# Solute capture by dislocations: the Harper saturation formula and the Ham long-time limit

## 1. Premises and conventions

Parallel, identical edge dislocations have density $\rho$ (length per volume, equal to the number of lines per normal area). Polar coordinates $(r,\theta)$ are centred on one line, with $\theta$ measured from the slip direction. The solute has diffusivity $D$, its concentration $c$ per volume is uniform and equal to $c_0$ at $t=0$, and its interaction energy with the line is

$$V=\frac{A\sin\theta}{r},\qquad A>0 .$$

The side $\sin\theta<0$ attracts. With $k_B$ Boltzmann's constant and $T$ the temperature, define

$$L=\frac{A}{k_BT},\qquad U=\frac{V}{k_BT}=\frac{L\sin\theta}{r}.$$

The solute is dilute, so that its flux is $\mathbf j=-D(\nabla c+c\nabla U)$, and

$$\frac{\partial c}{\partial t}=D\,\nabla\cdot(\nabla c+c\nabla U). \tag{1}$$

The core is a perfect sink, $c=0$ at $r=r_0$, with $r_0/L\to0$. It does not fill up and releases nothing. Let $q(t)$ be the fraction of all solute captured by time $t$.

Two properties of $U$ are used below. Away from the line $\sin\theta/r$ is harmonic, so $\nabla^2U=0$. Its gradient has the components $-L\sin\theta/r^2$ and $L\cos\theta/r^2$, so $|\nabla U|^2=L^2/r^4$.

## 2. Capture by drift alone

Drop $\nabla c$ from the flux. Each solute atom then moves with the velocity $\mathbf v=-D\nabla U$:

$$v_r=\frac{DL\sin\theta}{r^2},\qquad v_\theta=-\frac{DL\cos\theta}{r^2}.$$

**Paths.** Dividing the components gives $dr/(r\,d\theta)=v_r/v_\theta=-\tan\theta$, hence $r=2b\cos\theta$. This is a circle of radius $b$ through the line. In the half-plane $-\pi/2<\theta<\pi/2$ the angle decreases, and the atom reaches the core at $\theta=-\pi/2$.

**Arrival time.** From $r\,d\theta/dt=v_\theta$ and $r=2b\cos\theta$,

$$\frac{d\theta}{dt}=-\frac{DL\cos\theta}{r^3}=-\frac{DL}{8b^3\cos^2\theta}.$$

An atom that starts at $(r,\theta)$ has $b=r/(2\cos\theta)$, so it arrives after

$$t_a=\frac{8b^3}{DL}\,g(\theta)=\frac{r^3g(\theta)}{DL\cos^3\theta},\qquad
g(\theta)=\int_{-\pi/2}^{\theta}\cos^2\theta'\,d\theta'=\frac{\theta}{2}+\frac{\pi}{4}+\frac{\sin2\theta}{4}.$$

**Drained area.** The atoms captured by time $t$ are those that started with $t_a\le t$, that is, within the radius

$$r_t(\theta)=(DLt)^{1/3}\,\frac{\cos\theta}{g(\theta)^{1/3}}.$$

The half-plane $\cos\theta<0$ is the mirror image and contributes equally. The number captured per unit length of line is therefore

$$N(t)=2c_0\int_{-\pi/2}^{\pi/2}\frac{r_t^2}{2}\,d\theta
=c_0(DLt)^{2/3}\int_{-\pi/2}^{\pi/2}\frac{\cos^2\theta}{g^{2/3}}\,d\theta .$$

Since $dg=\cos^2\theta\,d\theta$, and $g$ runs from $0$ to $\pi/2$, the integral is $\int_0^{\pi/2}g^{-2/3}dg=3(\pi/2)^{1/3}$. Thus

$$N(t)=3\left(\frac{\pi}{2}\right)^{1/3}c_0\left(\frac{ADt}{k_BT}\right)^{2/3}. \tag{2}$$

**Range of the drift premise.** At distance $r$ the drift term of (1) scales as $DLc/r^3$ and the diffusion term as $Dc/r^2$. Their ratio, diffusion to drift, is $r/L$. The drained region has the size $(DLt)^{1/3}$, so (2) requires

$$\delta\equiv\frac{(DLt)^{1/3}}{L}=\left(\frac{Dt}{L^2}\right)^{1/3}\ll1 .$$

## 3. Harper's saturation formula

If every line captured solute independently from an undepleted matrix, the captured fraction would be

$$f(t)=\frac{\rho N(t)}{c_0}=3\left(\frac{\pi}{2}\right)^{1/3}\rho\left(\frac{ADt}{k_BT}\right)^{2/3}.$$

This grows without bound. Harper's closure is the further premise that the capture rate is reduced in proportion to the solute that remains:

$$\frac{dq}{dt}=(1-q)\frac{df}{dt},\qquad q(0)=0 .$$

Separating variables gives $-\ln(1-q)=f$, so

$$\boxed{\,q(t)=1-\exp\!\left[-3\left(\frac{\pi}{2}\right)^{1/3}\rho\left(\frac{ADt}{k_BT}\right)^{2/3}\right]} \tag{3}$$

The closure is not a consequence of (1). To see where it acts, assign each line a circular cell of radius $R$ with $\pi R^2\rho=1$. Then

$$f=\frac{3}{\pi}\left(\frac{\pi}{2}\right)^{1/3}\left(\frac{L}{R}\right)^2\delta^2 .$$

For $L\le R$ and $\delta\ll1$ this gives $f\ll1$. Saturation, $f\sim1$, therefore lies outside the regime in which (2) was derived, and the late stage has to be obtained from (1) itself.

## 4. The cell problem with drift and diffusion

By the cell premise no solute crosses $r=R$. Seek a decaying mode

$$c=e^{-t/\tau}\,e^{-U/2}\varphi(r,\theta).$$

The product rule gives $\nabla c+c\nabla U=e^{-t/\tau}e^{-U/2}\left(\nabla\varphi+\tfrac12\varphi\nabla U\right)$. In its divergence the two terms in $\nabla U\cdot\nabla\varphi$ cancel, and $\nabla^2U=0$ removes another. Equation (1) becomes

$$\nabla^2\varphi-\frac{L^2}{4r^4}\varphi+k^2\varphi=0,\qquad k^2=\frac{1}{D\tau}. \tag{4}$$

The angle has dropped out of the equation. It survives in the no-flux condition, $\partial_r\varphi+\tfrac12\varphi\,\partial_rU=0$ at $r=R$, which reads

$$R\,\partial_r\varphi=\frac{L}{2R}\sin\theta\;\varphi . \tag{5}$$

Equations (4) and (5) with $\varphi(r_0)=0$ form a self-adjoint problem. Its lowest mode has one sign, so it overlaps with the uniform initial state, and its $k^2$ fixes the final decay.

Now let $L/R\to0$. Write $\varphi=\varphi_0(r)+\varphi_1(r)\sin\theta+\dots$. By (5), $\varphi_1$ is of order $L/R$ relative to $\varphi_0$. The angular mean of (5) is $R\varphi_0'=(L/4R)\varphi_1$, which is of order $(L/R)^2\varphi_0$. To leading order, then, $\varphi_0'(R)=0$.

### Inner region, $kr\ll1$

Drop $k^2$ in (4) and set $s=L/(2r)$. For an isotropic $\varphi$ the equation becomes

$$s^2\frac{d^2\varphi}{ds^2}+s\frac{d\varphi}{ds}-s^2\varphi=0,$$

the modified Bessel equation of order zero. With $s_0=L/(2r_0)$, the solution that vanishes at the core is

$$\varphi=K_0(s)-\frac{K_0(s_0)}{I_0(s_0)}I_0(s)\;\longrightarrow\;K_0\!\left(\frac{L}{2r}\right)\qquad(s_0\to\infty).$$

For $r\gg L$, where $s\to0$, $K_0(s)\to-\ln(s/2)-\gamma$, with $\gamma$ Euler's constant. Hence

$$\varphi\to\ln\frac{4r}{L}-\gamma=\ln\frac{r}{r_{\rm eff}},\qquad
\boxed{\,r_{\rm eff}=\frac{e^{\gamma}A}{4k_BT}\,} \tag{6}$$

The flow into the core confirms this reading. Averaging over $\theta$ with $\langle e^{-s\sin\theta}\rangle=I_0(s)$ and $\langle -\sin\theta\,e^{-s\sin\theta}\rangle=I_1(s)$, the inward flow per unit length is

$$2\pi D\,s\,[I_0(s)K_1(s)+I_1(s)K_0(s)]=2\pi D,$$

by the Wronskian of the Bessel functions. It is the same at every $r$, and equals the flow into a plain absorbing cylinder with the field $\ln(r/r_{\rm eff})$.

### Outer region, $r\gg L$

Drop the term in $L^2/r^4$. The isotropic solution of (4) is

$$\varphi=\frac{\pi}{2}Y_0(kr)+B\,J_0(kr)\;\longrightarrow\;\ln\frac{kr}{2}+\gamma+B\qquad(kr\to0).$$

Matching to (6) in the overlap $L\ll r\ll R$ gives $B=-\ln(kr_{\rm eff}/2)-\gamma$. The condition $\varphi'(R)=0$ gives $B=-\pi Y_1(x)/[2J_1(x)]$, where $x=kR$. Equating the two, with $\Lambda=\ln(R/r_{\rm eff})$,

$$\Lambda=\gamma+\ln\frac{x}{2}-\frac{\pi Y_1(x)}{2J_1(x)} . \tag{7}$$

As $L/R\to0$, $\Lambda\to\infty$ and the lowest root has $x\to0$. The series needed are

$$J_1=\frac{x}{2}\left(1-\frac{x^2}{8}+\dots\right),\qquad
\frac{\pi}{2}Y_1=-\frac1x+J_1\ln\frac{x}{2}+\frac{x}{2}\left(\gamma-\frac12\right)+O(x^3).$$

Their quotient is

$$\frac{\pi Y_1}{2J_1}=-\frac{2}{x^2}-\frac14+\ln\frac{x}{2}+\gamma-\frac12+O(x^2).$$

In (7) the logarithm and $\gamma$ cancel, which leaves $\Lambda=2/x^2+3/4+O(x^2)$. Since $1/\tau=Dx^2/R^2$ and $1/R^2=\pi\rho$,

$$\boxed{\,1-q\propto e^{-t/\tau},\qquad \frac1\tau=\frac{2\pi\rho D}{\ln(R/r_{\rm eff})-\tfrac34}\,} \tag{8}$$

The omitted $O(x^2)$ changes $1/\tau$ by a relative amount of order $\Lambda^{-2}$. The corrections of order $(L/R)^2$ to $x^2$ are relatively of order $\Lambda(L/R)^2$. Both vanish as $L/R\to0$.

The exponent in (3) grows as $t^{2/3}$ and that in (8) as $t$. At late times Harper's formula therefore leaves more solute in the matrix than the cell problem does.

## 5. Illustration: carbon in lath martensite

Take $\rho=$ 10¹⁵ m$^{-2}$ and $T=$ 400 K. The model assumes $A=$ 0.2 eV nm and $D=$ 10⁻¹⁷ m$^2$/s, so the times below are the model's.

| Quantity | Value |
|---|---|
| Cell radius $R$ | 17.8 nm |
| Interaction length $L$ | 5.80 nm |
| Effective capture radius $r_{\rm eff}$ | 2.58 nm |
| Ham time $\tau$ from (8) | 18.8 s |
| Time for $f=1$ in Harper's formula (3) | 83.7 s |

**Early stage.** At $t=$ 0.01 s the drift parameter is $\delta=$ 0.14, and (3) gives $q=$ 0.0024.

**Late stage.** Here $L/R=$ 0.33 is finite, so (8) is compared with a numerical solution of (4) and (5). The solution keeps the angular terms $1$, $\sin\theta$ and $\cos2\theta$ and uses second differences on 40 equal steps in $\ln(r/R)$ from $-$4 to 0, with $\varphi=0$ at the inner end. It gives a decay time of 23 s, which is 1.2 times the value from (8).

Harper's formula reaches $1-q=1/e$ at $f=1$, later than either decay time. At that moment $\delta=$ 2.9, which exceeds 1, so the drift premise behind (2) no longer holds. For this model the final approach to full segregation is governed by the exponential law (8), with the finite-$L/R$ correction given by the numerical solution.

Harper's rate falls steadily and crosses below the constant late-time rate $1/\tau$ of (8) at $t=$ 0.28 s, before $\delta$ reaches 1. The figure shows the capture rate per remaining solute, $-d\ln(1-q)/dt$, against time for $\rho=$ 10¹⁵ m$^{-2}$, $T=$ 400 K, $A=$ 0.2 eV nm and $D=$ 10⁻¹⁷ m$^2$/s. The horizontal line is the leading-order limit for small $L/R$ and describes only the final decay.

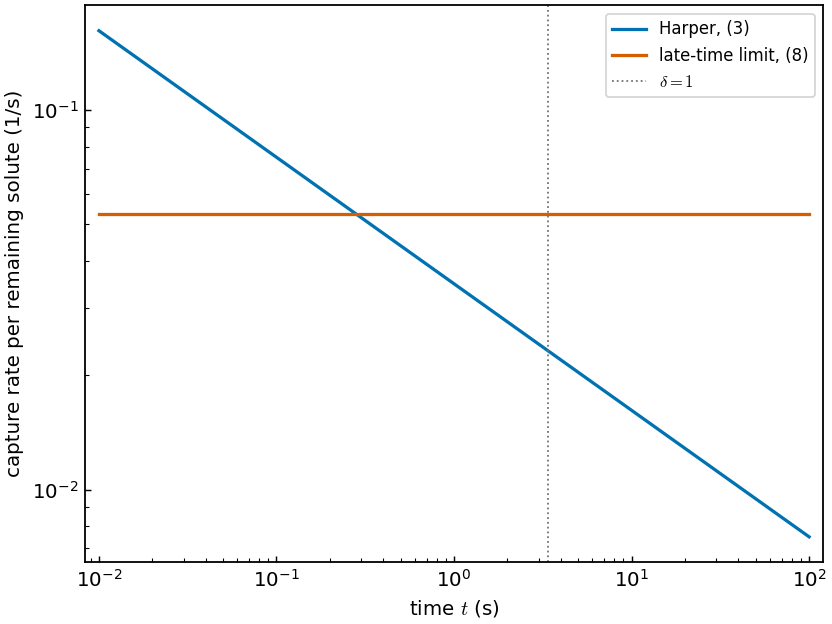

